Dear colleague,

An initially unchirped Gaussian pulse that crosses a transparent dispersive dielectric is, to second order in the detuning, delayed according to the slope of $k(\omega)$ and stretched according to its curvature. I derive both effects for such a pulse and then evaluate them for a model nitride at a vacuum wavelength of 800 nm.

\textbf{Premises and conventions.}
\begin{enumerate}
\item The medium is linear, homogeneous, isotropic, nonmagnetic and free of external charges and currents. Its refractive index $n(\omega)$ is real and positive over the pulse spectrum, and smooth there.
\item The field is a linearly polarised, transverse plane wave travelling towards $+z$. The plane $z=0$ lies just inside the medium, and no backward wave is present.
\item At $z=0$ the envelope is Gaussian with constant phase.
\item Over the pulse spectrum, $k(\omega)$ is replaced by its Taylor polynomial of second degree about the carrier frequency $\omega_0$.
\end{enumerate}
Harmonic fields vary as $e^{-i\omega t}$, and the physical field is
\begin{equation}
E(z,t)=\mathrm{Re}\left[A(z,t)\,e^{i(k_0z-\omega_0t)}\right],\qquad k_0=k(\omega_0).
\label{field}
\end{equation}
The symbol $\lambda=2\pi c/\omega$ denotes the vacuum wavelength. All derivatives of $n$ and $k$ in the final formulas are taken at the carrier.

\textbf{From Maxwell's equations to the envelope.} For one frequency component, the two curl equations with $D=\varepsilon_0n^2E$ and $B=\mu_0H$ combine into
\begin{equation}
\frac{d^2\tilde E}{dz^2}+\frac{n^2(\omega)\,\omega^2}{c^2}\,\tilde E=0 .
\end{equation}
Its solutions are $e^{\pm ikz}$ with
\begin{equation}
k(\omega)=\frac{n(\omega)\,\omega}{c}.
\label{k}
\end{equation}
With the time factor $e^{-i\omega t}$, the solution $e^{+ikz}$ has phase fronts moving towards $+z$, so premise 2 selects it.

Write the entrance envelope as a superposition of detunings $\Omega=\omega-\omega_0$:
\begin{equation}
A(0,t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\tilde A(\Omega)\,e^{-i\Omega t}\,d\Omega,
\qquad
\tilde A(\Omega)=\int_{-\infty}^{\infty}A(0,t)\,e^{i\Omega t}\,dt .
\end{equation}
The component with detuning $\Omega$ belongs to the frequency $\omega_0+\Omega$. It therefore acquires the factor $e^{ik(\omega_0+\Omega)z}$ on its way to $z$. Dividing the sum of all components by the carrier in (\ref{field}) gives
\begin{equation}
A(z,t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\tilde A(\Omega)\,
e^{i[k(\omega_0+\Omega)-k_0]z-i\Omega t}\,d\Omega .
\label{prop}
\end{equation}
Premise 4 now reads
\begin{equation}
k(\omega_0+\Omega)-k_0=\beta_1\Omega+\frac{1}{2}\beta_2\Omega^2,
\qquad
\beta_1=\frac{dk}{d\omega},\quad \beta_2=\frac{d^2k}{d\omega^2}.
\label{taylor}
\end{equation}
The linear term combines with $-i\Omega t$ into $-i\Omega\tau$, where
\begin{equation}
\tau=t-\beta_1z .
\end{equation}
Hence
\begin{equation}
A(z,t)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\tilde A(\Omega)\,
e^{i\beta_2z\Omega^2/2-i\Omega\tau}\,d\Omega .
\label{envelope}
\end{equation}
If $\beta_2=0$, this integral is $A(0,\tau)$: the envelope keeps its shape and moves at the velocity $1/\beta_1$. This defines the group velocity $v_g=1/\beta_1$.

\textbf{Group index and curvature.} Differentiating (\ref{k}) once gives
\begin{equation}
\beta_1=\frac{1}{c}\left(n+\omega\frac{dn}{d\omega}\right).
\end{equation}
To change to wavelength, note that
\begin{equation}
\frac{d\lambda}{d\omega}=-\frac{2\pi c}{\omega^2}=-\frac{\lambda^2}{2\pi c},
\qquad\mbox{so}\qquad
\omega\frac{d}{d\omega}=-\lambda\frac{d}{d\lambda}.
\label{chain}
\end{equation}
The group velocity and the group index $n_g$ are therefore
\begin{equation}
v_g=\frac{c}{n_g},\qquad
n_g=n+\omega\frac{dn}{d\omega}=n-\lambda\frac{dn}{d\lambda}.
\label{vg}
\end{equation}
For the curvature, differentiate $\beta_1=n_g/c$ once more. The product rule gives
\begin{equation}
\frac{dn_g}{d\lambda}=\frac{dn}{d\lambda}-\frac{dn}{d\lambda}-\lambda\frac{d^2n}{d\lambda^2}
=-\lambda\frac{d^2n}{d\lambda^2},
\end{equation}
and multiplication by $d\lambda/d\omega$ from (\ref{chain}) yields
\begin{equation}
\beta_2=\frac{1}{c}\frac{d\lambda}{d\omega}\frac{dn_g}{d\lambda}
=\frac{\lambda^3}{2\pi c^2}\frac{d^2n}{d\lambda^2}.
\label{b2}
\end{equation}
The two minus signs cancel, so $\beta_2$ has the sign of the curvature of $n(\lambda)$.

\textbf{The Gaussian pulse.} Let the entrance envelope be
\begin{equation}
A(0,t)=A_0\,e^{-t^2/(2T_0^2)},\qquad A_0>0 .
\end{equation}
Here $T_0$ is the half-width at which the field envelope has fallen to $e^{-1/2}$ of its peak, and the intensity to $e^{-1}$. Both the spectrum and the propagated envelope follow from the integral
\begin{equation}
I(y)=\int_{-\infty}^{\infty}e^{-qv^2/2-ivy}\,dv,\qquad \mathrm{Re}\,q>0 .
\end{equation}
The integrand vanishes at both ends, so the integral of its derivative with respect to $v$ is zero:
\begin{equation}
\int_{-\infty}^{\infty}(-qv-iy)\,e^{-qv^2/2-ivy}\,dv=0 .
\end{equation}
This determines the integral containing the factor $v$. Since $dI/dy$ equals $-i$ times that integral, it follows that
\begin{equation}
\frac{dI}{dy}=-\frac{y}{q}\,I .
\end{equation}
For real positive $q$ the starting value is $I(0)=\sqrt{2\pi/q}$. Both sides of this equality are analytic for $\mathrm{Re}\,q>0$ when the principal root is used, so it holds throughout that half-plane. Therefore
\begin{equation}
I(y)=\sqrt{\frac{2\pi}{q}}\;e^{-y^2/(2q)} .
\label{gauss}
\end{equation}

With $q=1/T_0^2$ and $y=-\Omega$, the spectrum is
\begin{equation}
\tilde A(\Omega)=\sqrt{2\pi}\,A_0T_0\,e^{-\Omega^2T_0^2/2}.
\end{equation}
Insert this into (\ref{envelope}). The quadratic exponents add to $-q\Omega^2/2$ with $q=T_0^2-i\beta_2z$, whose real part is positive. Equation (\ref{gauss}) then gives
\begin{equation}
A(z,t)=\frac{A_0T_0}{\sqrt{T_0^2-i\beta_2z}}\,
\exp\left[-\frac{\tau^2}{2(T_0^2-i\beta_2z)}\right].
\label{solution}
\end{equation}

\textbf{Width and chirp.} For $\beta_2\ne0$ define the dispersion length and the signed scaled distance
\begin{equation}
L_D=\frac{T_0^2}{|\beta_2|},\qquad s=\frac{\beta_2z}{T_0^2},\qquad |s|=\frac{z}{L_D}.
\end{equation}
To separate modulus and phase in (\ref{solution}), use
\begin{equation}
\frac{1}{1-is}=\frac{1+is}{1+s^2},\qquad
\frac{1}{\sqrt{1-is}}=\frac{e^{(i/2)\arctan s}}{(1+s^2)^{1/4}} .
\end{equation}
The result is
\begin{equation}
A(z,t)=\frac{A_0}{(1+s^2)^{1/4}}\,e^{-\tau^2/(2T^2)}\,e^{i\varphi},
\qquad
\varphi=\frac{1}{2}\arctan s-\frac{s\,\tau^2}{2T^2},
\end{equation}
with the broadened width
\begin{equation}
T(z)=T_0\sqrt{1+\left(\frac{z}{L_D}\right)^2}.
\label{width}
\end{equation}
The modulus peaks at $\tau=0$, so the centre of the stretched pulse still travels at $v_g$. At $z=L_D$ the width has grown by the factor $\sqrt2$. The propagation factor in (\ref{prop}) has unit modulus because $k$ is real. The power spectrum is thus the same at every $z$, and the pulse lengthens without any change of bandwidth.

The instantaneous angular frequency is minus the time derivative of the total phase in (\ref{field}), taken at fixed $z$:
\begin{equation}
\omega_{\rm inst}=\omega_0-\frac{\partial\varphi}{\partial t}
=\omega_0+C\tau,\qquad
C=\frac{s}{T^2}=\frac{\beta_2z}{T_0^4+\beta_2^2z^2}.
\label{chirp}
\end{equation}
It is linear in time, which is the linear chirp. For $\beta_2>0$ the frequency rises through the pulse, so the long-wavelength part arrives first. For $\beta_2<0$ the order is reversed.

\textbf{Choosing the input duration.} Suppose you can choose $T_0$ at a fixed path $z$, still with an unchirped input. Equation (\ref{width}) can be written as
\begin{equation}
T^2=T_0^2+\frac{\beta_2^2z^2}{T_0^2}.
\end{equation}
Setting the derivative with respect to $T_0^2$ to zero gives $1-\beta_2^2z^2/T_0^4=0$. The second derivative is positive, so this is the minimum:
\begin{equation}
T_0^{\rm opt}=\sqrt{|\beta_2|z},\qquad T_{\min}=\sqrt{2|\beta_2|z}.
\label{opt}
\end{equation}
An input shorter than $T_0^{\rm opt}$ leaves the medium longer than $T_{\min}$, because its larger bandwidth is spread over a larger range of group delays.

\textbf{Numerical illustration.} Take a homogeneous model nitride whose index follows one oscillator term,
\begin{equation}
n^2(\lambda)=1+\frac{B\lambda^2}{\lambda^2-\lambda_1^2},
\end{equation}
with the assumed strength $B=3$ and the assumed resonance wavelength $\lambda_1=140$ nm. The results below belong to this model. The carrier wavelength is 800 nm, the path is $z=20$ mm, and the input has $T_0=50$ fs.

Differentiating $n^2$ once, and then differentiating the resulting expression for $n\,dn/d\lambda$, gives
\begin{equation}
\frac{dn}{d\lambda}=-\frac{B\lambda_1^2\lambda}{n(\lambda^2-\lambda_1^2)^2},
\qquad
\frac{d^2n}{d\lambda^2}=\frac{1}{n}\left[
\frac{B\lambda_1^2(3\lambda^2+\lambda_1^2)}{(\lambda^2-\lambda_1^2)^3}
-\left(\frac{dn}{d\lambda}\right)^2\right].
\end{equation}
At the carrier, $n=2.024$ and $-\lambda\,dn/d\lambda=0.0483$. By (\ref{vg}) the group index is $n_g=2.072$, and the pulse centre needs $z/v_g=138$ ps to cross the path.

The second derivative is 0.234 $\mu\mathrm{m}^{-2}$. Equation (\ref{b2}) turns it into $\beta_2=212$ $\mathrm{fs}^2/\mathrm{mm}$, which gives $L_D=11.8$ mm and $z/L_D=1.70$. Equation (\ref{width}) then yields
\begin{equation}
T=98.6\ \mathrm{fs},\qquad \frac{T}{T_0}=1.97.
\end{equation}
The intensity varies as $e^{-\tau^2/T^2}$, so its full width at half maximum is $2\sqrt{\ln2}\,T$. It grows from 83.3 fs to 164 fs.

Since $\beta_2$ is positive, the frequency rises through the pulse, at the rate $C=175$ $\mathrm{rad}/\mathrm{ps}^2$. By (\ref{opt}), the unchirped input giving the shortest output over this path has $T_0^{\rm opt}=65.2$ fs, and that output has $T_{\min}=92.2$ fs.

$T_0$, the half-width of the unchirped input, is varied in the plot of the output width $T$, with the path fixed at $z=20$ mm and the carrier at 800 nm in the model nitride. For short inputs $T$ follows the dispersive part $|\beta_2|z/T_0$, and for long ones it approaches $T_0$ itself. The minimum of $T$ lies at $T_0^{\rm opt}$, where these two contributions are equal.

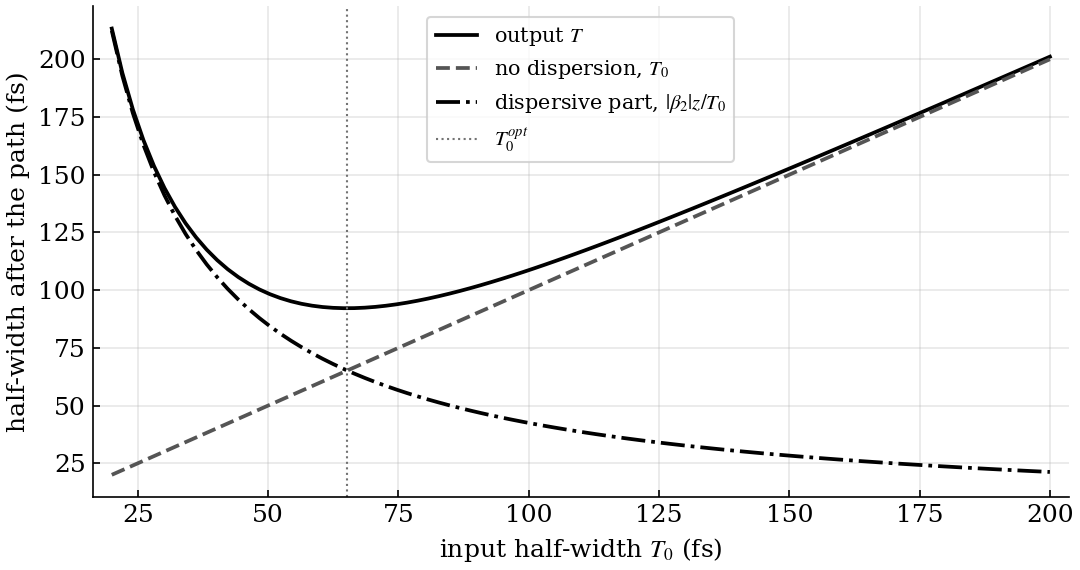

Premise 4 can be checked at the detuning $\Omega=1/T_0$. There the quadratic term of $k$ contributes a phase $\beta_2z/(2T_0^2)=0.849$ rad. The first omitted term contributes $\beta_3z/(6T_0^3)=0.00282$ rad, where $\beta_3=d^3k/d\omega^3$ is evaluated for the same model index. At this detuning the omitted cubic phase is less than one hundredth of the quadratic phase that produces the broadening.